Dear colleague,

The oxygen that a silicon crystal loses to a fixed number of growing spherical precipitates follows from three statements: diffusion feeds each sphere, each sphere stores what it receives, and the total amount of oxygen is conserved. Let z be the precipitated fraction, meaning the oxygen already lost from solution divided by the oxygen that can be lost. The result, Ham's law, is

    dz/dt = k z^(1/3) (1 − z),   k = 4π N D r_f,

where N is the number of precipitates per volume, D the diffusion coefficient of oxygen and r_f the final radius. For growth from vanishing size, its early form is z = (2kt/3)^(3/2). Below I derive both, integrate the law in full, and show how you can obtain N from a measured loss.

1. Premises and conventions

Concentrations count oxygen atoms per volume of crystal. The premises are these.

(a) The anneal is isothermal, so D is constant. All N precipitates per volume are present from t = 0, no others form, and none dissolve.

(b) The precipitates are spheres of one common radius r(t). Each contains c_p oxygen atoms per volume of precipitate, with c_p constant.

(c) At the surface of a sphere the dissolved oxygen has the equilibrium concentration c_eq. This value is taken as independent of r, so the effect of curvature on solubility is left out. The attachment of atoms offers no resistance; diffusion sets the rate.

(d) Around each sphere the concentration has its steady profile for the momentary radius. Far from the sphere it tends to c(t), and c(t) also stands for the mean dissolved concentration.

(e) The precipitates fill so little of the crystal, and c_p exceeds the dissolved concentration by so much, that I work to leading order in both respects. The volume of the matrix is then the volume of the crystal, and the oxygen that the moving surface sweeps up directly is omitted beside the oxygen that diffuses in.

The total oxygen concentration is c0, with c0 > c_eq. Each precipitate starts with a radius r_0 > 0, and at the end of the calculation r_0 goes to zero.

2. The current into one sphere

Let ρ be the distance from the centre of a precipitate and C(ρ) the concentration there. In a steady spherical profile the same number of atoms per second crosses every concentric surface, so

    d/dρ (ρ² dC/dρ) = 0.

Integrating twice gives C = A + B/ρ. The condition far away requires A = c. The condition C(r) = c_eq at the surface requires B = −(c − c_eq) r. Hence

    C(ρ) = c − (c − c_eq) r/ρ.                              (1)

The slope at the surface is (c − c_eq)/r. By Fick's law the inward flux per area is D times this slope, and the area is 4πr². The number of atoms that enter per second is therefore

    J = 4πr² · D (c − c_eq)/r = 4π D r (c − c_eq).           (2)

The current grows as the radius, not as the area, because the slope falls as 1/r while the area rises as r².

3. Growth and conservation

A sphere of radius r holds n = (4π/3) r³ c_p oxygen atoms. Setting dn/dt equal to J gives

    4π r² c_p dr/dt = 4π D r (c − c_eq),

and, after division by 4π r² c_p,

    dr/dt = D (c − c_eq)/(c_p r).                            (3)

Conservation says that what is missing from solution sits in the N spheres:

    c0 − c = (4π/3) N c_p r³.                                (4)

Growth stops when c reaches c_eq. The radius at that point is r_f, so

    c0 − c_eq = (4π/3) N c_p r_f³,
    r_f = [3 (c0 − c_eq)/(4π N c_p)]^(1/3).                  (5)

Now define the precipitated fraction

    z = (c0 − c)/(c0 − c_eq).                                (6)

Its denominator is the supersaturation, not the total oxygen content, so z = 1 means that the solution has reached equilibrium while c_eq is still dissolved. Dividing (4) by (5) gives

    z = (r/r_f)³,   or   r = r_f z^(1/3).                    (7)

From (6) we also have

    c − c_eq = (c0 − c_eq) − (c0 − c) = (c0 − c_eq)(1 − z).  (8)

4. The rate law

The crystal loses N J atoms per volume and second, so dc/dt = −N J. Differentiating (6) and inserting (2) yields

    dz/dt = N J/(c0 − c_eq)
          = 4π N D r (c − c_eq)/(c0 − c_eq).

With (7) for r and (8) for the difference of concentrations this becomes

    dz/dt = k z^(1/3) (1 − z),   k = 4π N D r_f.             (9)

The factor z^(1/3) is the growing radius of the sinks, and the factor 1 − z is the shrinking supersaturation. Their competition gives the loss curve an inflection. The derivative of z^(1/3)(1 − z) with respect to z is

    (1/3) z^(−2/3) (1 − z) − z^(1/3),

which is zero when 1 − z = 3z. It is positive below that point and negative above it. The loss is therefore fastest when z = 1/4.

Inserting (5) into k shows how the rate constant depends on the crystal:

    k = D (4πN)^(2/3) [3 (c0 − c_eq)/c_p]^(1/3).             (10)

At fixed D, c0, c_eq and c_p, k grows as N^(2/3). One factor N comes from the number of sinks, and a factor N^(−1/3) comes from the smaller final size of each.

5. Integration from vanishing size

Equation (9) with z = 0 at t = 0 needs care, because z = 0 for all times also satisfies it. The initial radius r_0 selects the growing solution. Let z_0 = (r_0/r_f)³ > 0, with z_0 < 1. The variables separate:

    kt = ∫ dy / [y^(1/3) (1 − y)],   y from z_0 to z.

The integrand behaves as y^(−1/3) near zero, so the integral converges when its lower limit goes to zero. In the limit r_0 → 0,

    kt = ∫ dy / [y^(1/3) (1 − y)],   y from 0 to z.          (11)

The right side increases steadily with z. It starts at zero and grows without bound as z approaches 1. Each time t ≥ 0 thus has one value of z, with 0 ≤ z < 1.

To do the integral, put y = v³, so that dy = 3v² dv, and write u = z^(1/3) = r/r_f. Then

    kt = ∫ 3v dv/(1 − v³),   v from 0 to u.

Since 1 − v³ = (1 − v)(1 + v + v²), partial fractions give

    3v/(1 − v³) = 1/(1 − v) + (v − 1)/(1 + v + v²).

You can check this by bringing the right side to a common denominator: the numerator is (1 + v + v²) − (1 − v)² = 3v. In the second fraction write v − 1 = (1/2)(2v + 1) − 3/2. The first part integrates to a logarithm. For the second part,

    ∫ dv/(1 + v + v²) = (2/√3) { arctan[(2u + 1)/√3] − π/6 },

again between 0 and u. By the formula for the tangent of a difference, the brace equals arctan[√3 u/(2 + u)]. Collecting the terms,

    kt = −ln(1 − u) + (1/2) ln(1 + u + u²)
         − √3 arctan[√3 u/(2 + u)],   u = z^(1/3).           (12)

This is the integrated law. It gives the time for a chosen loss directly; for a chosen time it is solved for u.

6. Early times

For y between 0 and z the factor 1/(1 − y) lies between 1 and 1/(1 − z). The integral of y^(−1/3) from 0 to z is (3/2) z^(2/3). Equation (11) is therefore bounded on both sides:

    (3/2) z^(2/3) ≤ kt ≤ (3/2) z^(2/3)/(1 − z).              (13)

As t goes to zero, z goes to zero and the two bounds approach each other in ratio. This proves the early law

    z ≈ z_E = (2kt/3)^(3/2).                                 (14)

The left bound also shows that z_E is never below z. The early law overstates the loss because it keeps the initial supersaturation throughout.

The next term tells you by how much. Expanding 1/(1 − y) = 1 + y + … in (11) and integrating gives

    kt = (3/2) z^(2/3) + (3/5) z^(5/3) + …
       = (3/2) z^(2/3) [1 + (2/5) z + …].

Multiply by 2/3 and raise both sides to the power 3/2. To this order z_E = z [1 + (3/5) z], and its inversion is

    z = z_E [1 − (3/5) z_E + …].                             (15)

The early law has a simple meaning for a single sphere. From (7) and (14), r² = r_f² · 2kt/3. With k = 4πND r_f and (5) this becomes

    r² = 2D (c0 − c_eq) t/c_p.                               (16)

The number N has dropped out: at this order the spheres do not yet compete for oxygen. Each has a volume that grows as t^(3/2), and the total loss is proportional to N. That agrees with (10) and (14), since (N^(2/3))^(3/2) = N.

The two curves start together and then separate, the early law (14) rising ever more steeply above the integrated law (12). Both give the precipitated fraction z against kt for growth from vanishing size. At kt = 3/2 the early law already predicts complete loss, z_E = 1, whereas the integrated law gives z = 0.60.

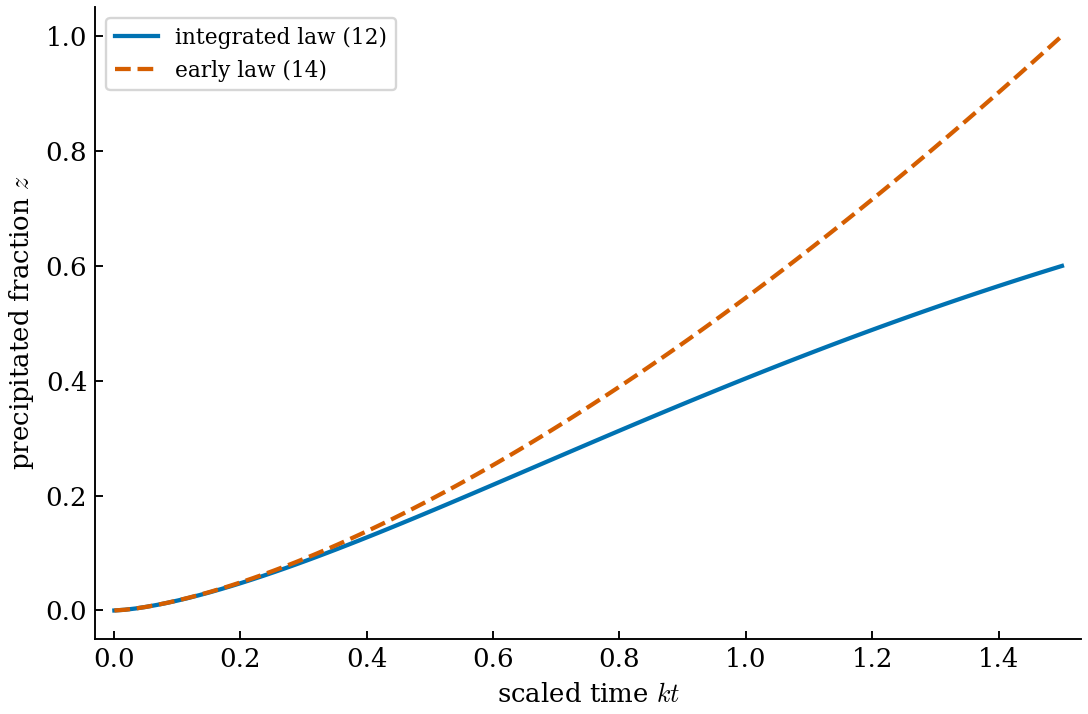

7. Late times

Take the exponential of (12) and multiply by 1 − z = (1 − u)(1 + u + u²). The factor 1 − u cancels:

    (1 − z) e^(kt) = (1 + u + u²)^(3/2)
                     · exp{−√3 arctan[√3 u/(2 + u)]}.

As t grows without bound, u tends to 1 and the arctangent tends to π/6. Hence

    1 − z → A e^(−kt),   A = 3^(3/2) exp[−π/(2√3)],          (17)

in the sense that the ratio of the two sides tends to 1. The numerical value is A = 2.10. On a logarithmic plot of the remaining supersaturation against time, the final slope is −k. The extrapolated intercept at t = 0 is A and not 1, because the sinks were smaller during the earlier part of the anneal.

8. Obtaining N from your data

Suppose you measure c after a time t, and know c0 and c_eq. Form z from (6), take u = z^(1/3), and evaluate the right side of (12). Division by t gives k. Solving (10) for N then gives

    N = (1/4π) [k³ c_p/(3 D³ (c0 − c_eq))]^(1/2).            (18)

Several times from one anneal series provide a test of the premises: the right side of (12), plotted against t, must be a straight line through the origin with slope k.

9. Two ratios that measure the premises

Assign to each precipitate a spherical cell of radius R, with (4π/3) R³ N = 1. Equation (5) then reads

    (r_f/R)³ = (c0 − c_eq)/c_p.                              (19)

The left side is the final volume fraction of precipitates, which premise (e) requires to be small.

Premise (d) identifies the far value c with the mean. Averaging the depletion (c − C)/(c − c_eq) = r/ρ from (1) over the shell between r and R gives

    (3r/2)(R² − r²)/(R³ − r³) < 3r/(2R) ≤ 3r_f/(2R).

The mean excess over c_eq thus lies below the far excess by a fraction smaller than 3r_f/(2R).

Premise (d) also calls for a profile that adjusts faster than the oxygen is lost. A diffusion time for the cell is R²/D, and the time scale of the loss is 1/k. Their ratio is

    k R²/D = 4π N R² r_f = 3 r_f/R.

Both measures are therefore governed by r_f/R.

10. A low-oxygen crystal at 1000 °C

Take c0 = 4 × 10¹⁷ cm⁻³ and N = 10⁸ cm⁻³, with a hold of 100 h, where 1 h = 3600 s. The other inputs are assumed parameters of the model: D = 10⁻¹¹ cm²/s, c_eq = 10¹⁷ cm⁻³ and c_p = 4.5 × 10²² cm⁻³. The results below belong to this model crystal.

The supersaturation is c0 − c_eq = 3.00 × 10¹⁷ cm⁻³. Equation (5) gives the final radius r_f = 252 nm, and (9) gives k = 3.16 × 10⁻⁷ s⁻¹. The time scale 1/k is 879 h.

The cell radius is R = 13.4 µm, so r_f/R = 0.0188. The final volume fraction is 6.67 × 10⁻⁶, and the ratio 3r_f/R of the two time scales is 0.0565.

For the hold, kt = 0.114. The early law (14) gives z_E = 0.02089, while the integrated law (12) gives z = 0.02064. The early law is higher by 1.3 percent, in line with the correction in (15).

The crystal has then lost 6.19 × 10¹⁵ cm⁻³ of oxygen from solution, and each precipitate has reached a radius of 69.0 nm. Half of the supersaturation is gone after 1080 h, from (12) with u = 2^(−1/3).